Radial contour modes of a free thin disk

Premises and conventions

I consider a disk of radius R and uniform thickness h, made of a homogeneous, isotropic, linearly elastic material with Young's modulus E, density ρ and Poisson's ratio ν, where 0 ≤ ν < 1/2. The disk has no stress at rest, no damping and no support. Its faces are free of traction, and so is its rim unless I specify a load. I use cylindrical coordinates r, θ, z, with z = 0 on the mid-plane, and I count tensile stress and outward displacement as positive. Strains are small. The motions I study do not depend on θ, have no circumferential component and are symmetric about the mid-plane.

By the thin-disk model I mean three further premises:

(a) The radial displacement u(r, t) is the same at every z.
(b) The stresses σ_z and σ_rz, which vanish on the two faces, vanish throughout the thickness (plane stress).
(c) The kinetic energy is that of the radial motion alone.

A prime denotes the derivative with respect to r or, for a function of a dimensionless argument, with respect to that argument. Integrals over r run from 0 to R. The angular frequency is ω, the frequency is f = ω/(2π), and the mass of the disk is M = πρhR².

Problem 1. Stresses and energies

Express the stresses, the thickness strain and the energies of the disk through u. Decide whether a radial displacement can cost no energy.

Solution. A radial line element of length dr is stretched to (1 + u′)dr, and a circle of circumference 2πr is stretched to 2π(r + u). The in-plane strains are therefore

ε_r = u′, ε_θ = u/r.

With σ_z = 0, Hooke's law reads

Eε_r = σ_r − νσ_θ, Eε_θ = σ_θ − νσ_r, Eε_z = −ν(σ_r + σ_θ).

I solve the first two relations for the stresses and introduce the plate modulus Eₚ = E/(1 − ν²):

σ_r = Eₚ(u′ + νu/r), σ_θ = Eₚ(u/r + νu′).   (1)

Their sum is E(u′ + u/r)/(1 − ν), so the third relation gives

ε_z = −[ν/(1 − ν)](u′ + u/r).   (2)

The combination u′ + u/r is the relative change of area. For ν > 0 the disk thins where its area grows.

The strain energy per volume is (σ_r ε_r + σ_θ ε_θ)/2, and the volume of a ring is 2πrh dr. The strain energy V and the kinetic energy T are then

V = πhEₚ ∫ (u′² + 2νu′u/r + u²/r²) r dr,
T = πρh ∫ (∂u/∂t)² r dr.   (3)

I rewrite the bracket in V as (u′ + νu/r)² + (1 − ν²)u²/r². Both terms are non-negative, and the second is positive wherever u differs from zero. Every nonzero radial displacement thus has positive strain energy.

Problem 2. Equation of motion and edge condition

Derive the equation for u and its boundary conditions, and find out where the thickness enters.

Solution. The material at the centre cannot open into a hole, so u(0, t) = 0. I vary u by δu, with δu = 0 at the centre and δu arbitrary at the rim. The strain energy changes by

δV = 2πh ∫ (σ_r δu′ + σ_θ δu/r) r dr.

Integration of the first term by parts gives

δV = 2πhR σ_r(R) δu(R) − 2πh ∫ [(rσ_r)′ − σ_θ] δu dr.

In Hamilton's principle the time integral of δT − δV vanishes. After an integration by parts in time, δT contributes −2πρh ∫ (∂²u/∂t²) δu r dr. The coefficient of δu in the interior must vanish, which gives

ρ ∂²u/∂t² = σ_r′ + (σ_r − σ_θ)/r,   (4)

and the coefficient of δu(R) must vanish, which gives σ_r(R) = 0. From (1) I have

σ_r′ = Eₚ(u″ + νu′/r − νu/r²),
(σ_r − σ_θ)/r = Eₚ(1 − ν)(u′/r − u/r²).

In the sum the terms with an explicit ν cancel, and I obtain

∂²u/∂t² = c²(u″ + u′/r − u/r²), c = √[E/(ρ(1 − ν²))],   (5)

with the boundary conditions

u = 0 at r = 0, u′ + νu/r = 0 at r = R.   (6)

The thickness multiplies both energies in (3) and has dropped out of (5) and (6). No natural frequency of the thin-disk model can depend on it.

Problem 3. The frequency equation

Find the harmonic solutions of (5) and (6).

Solution. I put u = φ(r) cos ωt. If I multiply (4) by rφ and integrate by parts as in Problem 2, ω² comes out as the ratio of the strain-energy integral to the integral of ρφ²r. Both are positive by Problem 1, so ω is real and nonzero, and I take it positive. With the wavenumber k = ω/c, equation (5) becomes

r²φ″ + rφ′ + (k²r² − 1)φ = 0.

This is Bessel's equation of order 1 in the variable kr. Its solutions are combinations of J₁(kr) and Y₁(kr). Since Y₁ diverges at the origin, the condition at the centre leaves φ = A J₁(kr), with a constant A.

For the rim condition I use the Bessel identities

J₀′(x) = −J₁(x), J₁′(x) = J₀(x) − J₁(x)/x.   (7)

The second one gives φ′ = A[kJ₀(kr) − J₁(kr)/r], so the amplitude of the radial stress is

σ_r = (EₚA/r)[kr J₀(kr) − (1 − ν)J₁(kr)].   (8)

I set this to zero at r = R and write α = kR. The frequency equation is

α J₀(α) = (1 − ν) J₁(α),   (9)

and each positive root α gives a natural frequency

ω = (α/R) √[E/(ρ(1 − ν²))].   (10)

Equation (9) is also satisfied by α = 0, but then J₁(kr) vanishes everywhere and there is no motion. I number the positive roots α₁ < α₂ < … and the corresponding frequencies ω₁ < ω₂ < …. The roots are functions of the single parameter ν.

Problem 4. Locating the roots

Count the roots of (9), identify the breathing mode and find how the roots move with ν.

Solution. At a positive zero of J₁, identity (7) gives J₀ = J₁′. This cannot vanish, because a solution of Bessel's equation that has zero value and zero slope at a regular point is identically zero. The positive zeros of J₁ are therefore not roots of (9), and I may divide by J₁. I define

g(x) = x J₀(x)/J₁(x),

so that (9) reads g(α) = 1 − ν. The function g has poles at the positive zeros of J₁. For x → 0 we have J₀ → 1 and J₁/x → 1/2, so g → 2.

By (7), J₁′/J₁ = (g − 1)/x. Differentiation of g then gives

g′ = g/x − x − g(g − 1)/x = −(x² + g² − 2g)/x.   (11)

To fix the sign I need an integral. By (7), the derivative of x²(J₀² + J₁²) − 2xJ₀J₁ is 2xJ₁², and the expression itself vanishes at x = 0. Hence

∫₀ˣ s J₁(s)² ds = (1/2) J₁(x)² (x² + g² − 2g).   (12)

The left side is positive, so g′ < 0 between the poles. Thus g falls from 2 to −∞ between the origin and the first positive zero of J₁, and from +∞ to −∞ between each later pair of neighbouring zeros. It passes the value 1 − ν once in each of these intervals.

It follows that n − 1 positive zeros of J₁ lie below αₙ, so mode n has n − 1 nodal circles. The first mode has none, and all rings move outward together. Moreover g(α₁) = 1 − ν is positive, so α₁ lies below the first zero of g, which is the first zero of J₀ at 2.405. By (7) the relative change of area is

φ′ + φ/r = Ak J₀(kr),   (13)

and in the first mode this has one sign over the whole disk. Every part of the disk expands and contracts in phase. This is the breathing mode, the fundamental radial contour mode.

At a root, g² − 2g = (g − 1)² − 1 = ν² − 1. I abbreviate the bracket of (11) and (12) at that point as

Dₙ = αₙ² + ν² − 1,

which is positive by (12). Then g′(αₙ) = −Dₙ/αₙ, and differentiation of g(αₙ) = 1 − ν with respect to ν gives

dαₙ/dν = αₙ/Dₙ.   (14)

Each root rises with ν. Solving (9) numerically, I find

ν = 0: α₁ = 1.841
ν = 1/4: α₁ = 2.017
ν = 1/3: α₁ = 2.069

For ν = 0, equation (9) reduces to J₁′(α) = 0, so the first entry is the position of the first maximum of J₁. For ν > 0 the root α₁ lies beyond that maximum, and the largest displacement of the breathing mode occurs inside the rim.

Problem 5. One mass and one spring for each mode

Reduce the disk to independent oscillators whose coordinates are displacements of the rim. Include a uniform outward traction p(t) on the rim.

Solution. I normalise each shape to 1 at the rim:

φₙ(r) = J₁(αₙr/R)/J₁(αₙ).

For two modes n and j, I form the expression

B = 2πhEₚ ∫ [φₙ′φⱼ′ + ν(φₙ′φⱼ + φₙφⱼ′)/r + φₙφⱼ/r²] r dr.

This is δV of Problem 2 with u = φₙ and δu = φⱼ. The rim term vanishes because mode n has σ_r(R) = 0, and (4) turns the remaining term into

B = ωₙ² · 2πρh ∫ φₙφⱼ r dr.

Since B is symmetric in n and j, the same equation holds with ωⱼ² in front. The frequencies are distinct by Problem 4, so for n ≠ j both the integral and B vanish.

By the Sturm–Liouville expansion theorem the modes form a complete set, and I write u = Σ qₙ(t)φₙ(r). The cross terms in (3) drop out, leaving

T = (1/2) Σ mₙ(dqₙ/dt)², V = (1/2) Σ Kₙqₙ²,

with mₙ = 2πρh ∫ φₙ² r dr and Kₙ = mₙωₙ². I substitute s = αₙr/R and use (12), which gives ∫ φₙ² r dr = R²Dₙ/(2αₙ²). The modal mass and stiffness are

mₙ = M Dₙ/αₙ² = M[1 − (1 − ν²)/αₙ²],
Kₙ = πhEₚDₙ.   (15)

The traction does the virtual work 2πRhp δu(R). With F = 2πRhp, the traction times the rim area, this work is F Σ δqₙ, because every φₙ equals 1 at the rim. Lagrange's equations are then

mₙ d²qₙ/dt² + Kₙqₙ = F.   (16)

Both mₙ and Kₙ are proportional to h, which cancels in their ratio. The stiffness does not contain R and the mass grows as R², so the frequency falls as 1/R, in agreement with (10).

Problem 6. Checks on the reduced model

Solve the driven disk without a modal expansion. Recover Kₙ from that solution, find the share of the breathing mode in the static compliance, and bound α₁ without Bessel functions.

Solution. For a traction p cos ωt at a frequency that is not a natural one, the harmonic response again has the shape A J₁(kr). I write x = ωR/c and set the stress (8) equal to p at the rim:

(EₚA/R) J₁(x)[g(x) − (1 − ν)] = p.

The rim amplitude is u(R) = A J₁(x). With F now standing for the amplitude 2πRhp, I get

u(R)/F = 1/(2πhEₚ[g(x) − (1 − ν)]).   (17)

The poles of this response are the roots of (9). To first order in x − αₙ,

g(x) − (1 − ν) = −(Dₙ/αₙ)(x − αₙ),
1 − ω²/ωₙ² = −2(x − αₙ)/αₙ.

Near the pole, (17) therefore tends to 1/[πhEₚDₙ(1 − ω²/ωₙ²)]. This is the harmonic response of oscillator (16) with the stiffness (15), now obtained from the rim stress instead of the energy.

In the static limit g → 2, and (17) gives the static stiffness

Kₛ = F/u(R) = 2πhEₚ(1 + ν) = 2πEh/(1 − ν).

In the same limit (16) gives qₙ = F/Kₙ. The rim displacement is the sum of the qₙ, so 1/Kₛ = Σ 1/Kₙ. The share of the breathing mode in the static compliance is

Kₛ/K₁ = 2(1 + ν)/D₁.   (18)

For k → 0 the shape J₁(kr) becomes proportional to r, so the static deformation is the uniform dilation u = qr/R. Inserted in (3), it has the stiffness Kₛ and the mass M/2. For any shape, the ratio of stiffness to mass is the Rayleigh quotient ΣKₙqₙ²/Σmₙqₙ². This is a weighted mean of the ωₙ² and cannot be less than ω₁². Hence

ω₁² ≤ 2Kₛ/M = 4(1 + ν)c²/R², that is, α₁ ≤ 2√(1 + ν).   (19)

Compared with the root α₁ of (9), the bound (19) is too high by 8.6 % at ν = 0 and by 12 % at ν = 1/3. I plot both against ν, the only parameter on which they depend. Both rise with ν, and the bound from the uniform dilation stays above the root over the whole range 0 ≤ ν < 1/2, with a gap that widens as ν grows.

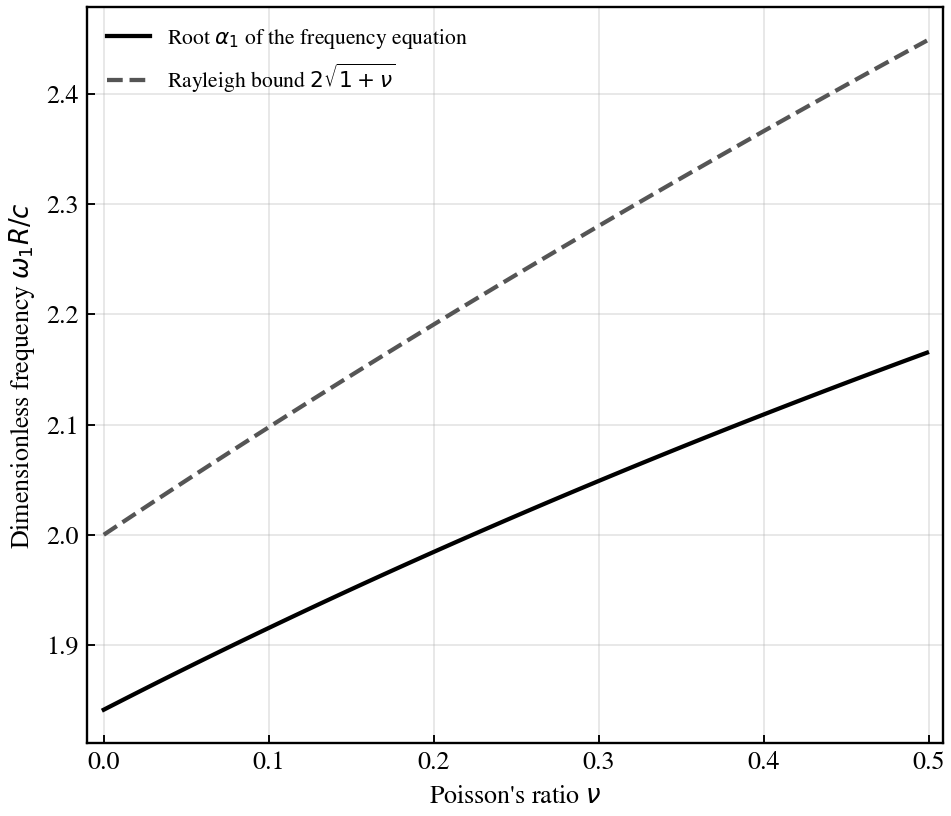

Problem 7. The motion across the thickness

Premise (c) leaves out the kinetic energy that accompanies the thickness strain (2). Compute its ratio to the radial kinetic energy for mode n.

Solution. The mid-plane stays in place, so the displacement along z is w = zε_z. For the shape A J₁(kr), equations (2) and (13) give the amplitude

w = −[ν/(1 − ν)] z Ak J₀(kr).

The two displacements oscillate at the same frequency, so the ratio ηₙ of their kinetic energies is the ratio of the volume integrals of w² and φ². The mean of z² over the thickness is h²/12, and therefore

ηₙ = [ν/(1 − ν)]² (k²h²/12) · [∫ J₀(kr)² r dr]/[∫ J₁(kr)² r dr].

By (7), the derivative of x²(J₀² + J₁²) is 2xJ₀². Together with (9) this gives, for the upper limit x = αₙ,

∫₀ˣ s J₀(s)² ds = (1/2) J₁(αₙ)² [αₙ² + (1 − ν)²].

The corresponding integral of J₁² is J₁(αₙ)²Dₙ/2 by (12). With k = αₙ/R, I obtain

ηₙ = (1/12) [ν/(1 − ν)]² (αₙh/R)² [αₙ² + (1 − ν)²]/Dₙ.   (20)

If I add this kinetic energy while keeping the shape and the strain energy unchanged, the modal mass becomes mₙ(1 + ηₙ), and the Rayleigh quotient gives the frequency estimate

ωₙ/√(1 + ηₙ).   (21)

The thickness enters this estimate through (αₙh/R)². For a fixed mode, ηₙ tends to zero as (h/R)², and (21) tends to the thickness-independent frequency (10).

Problem 8. A polysilicon disk

Model a free polysilicon disk of radius R = 10 µm as a homogeneous isotropic thin disk. Take the assumed parameters E = 160 GPa, ν = 0.2, ρ = 2300 kg/m³ and h = 2 µm; all results below belong to this model disk. Find its first three radial frequencies and the reduced model of the breathing mode. Then find the thermal amplitude of that mode at T₀ = 300 K, the effect of the thickness motion, and the frequency change when the radius is larger by ΔR = 50 nm.

Solution. The plate modulus is Eₚ = 166.7 GPa, and the wave speed in (5) is c = 8513 m/s. I solve (9) in the first three intervals found in Problem 4 and insert the roots in fₙ = αₙc/(2πR). With the masses from (15), I get

n = 1: α₁ = 1.984, f₁ = 268.9 MHz, m₁/M = 0.756
n = 2: α₂ = 5.370, f₂ = 727.6 MHz, m₂/M = 0.967
n = 3: α₃ = 8.560, f₃ = 1160 MHz, m₃/M = 0.987

The overtones stand in the ratios f₂/f₁ = 2.71 and f₃/f₁ = 4.31 to the fundamental. The bound (19) is α₁ ≤ 2.191, which the computed root satisfies. The displacement of the breathing mode peaks where α₁r/R equals 1.841, at r = 9.28 µm.

The disk has the mass M = 1.45 × 10⁻¹² kg. Referred to the rim, the breathing mode is an oscillator with

m₁ = 1.09 × 10⁻¹² kg, K₁ = 3.12 × 10⁶ N/m.

The static stiffness is Kₛ = 2.51 × 10⁶ N/m. By (18), the breathing mode supplies 80.6 % of the static compliance of the rim.

For the thermal amplitude I take the mode to be in equilibrium at T₀. With Boltzmann's constant k_B, the ratio ħω₁/(k_B T₀) is 4.3 × 10⁻⁵, far below 1, so I use classical equipartition, K₁⟨q₁²⟩/2 = k_B T₀/2. The root-mean-square rim displacement in this mode is

√(k_B T₀/K₁) = 3.64 × 10⁻¹⁴ m.

At h/R = 0.20, equation (20) gives η₁ = 0.00126. The estimate (21) lies below f₁ by 0.063 %, or 0.17 MHz.

For the sensitivity to the parameters I take the logarithmic differential of (10) and use (14):

df₁/f₁ = −dR/R + dE/(2E) − dρ/(2ρ) + [1/D₁ + ν/(1 − ν²)] dν.

The coefficient of dν is 0.544 for this disk, and there is no term in dh. At fixed material parameters the product f₁R is constant, here 2689 m/s. Enlarging the radius by ΔR therefore lowers the frequency by f₁ΔR/(R + ΔR) = 1.34 MHz.

At the stated radius of 10 µm, the thin-disk model with the assumed material parameters has its breathing mode at ω₁ = 1.69 × 10⁹ rad/s, that is, at f₁ = 269 MHz, independent of the thickness.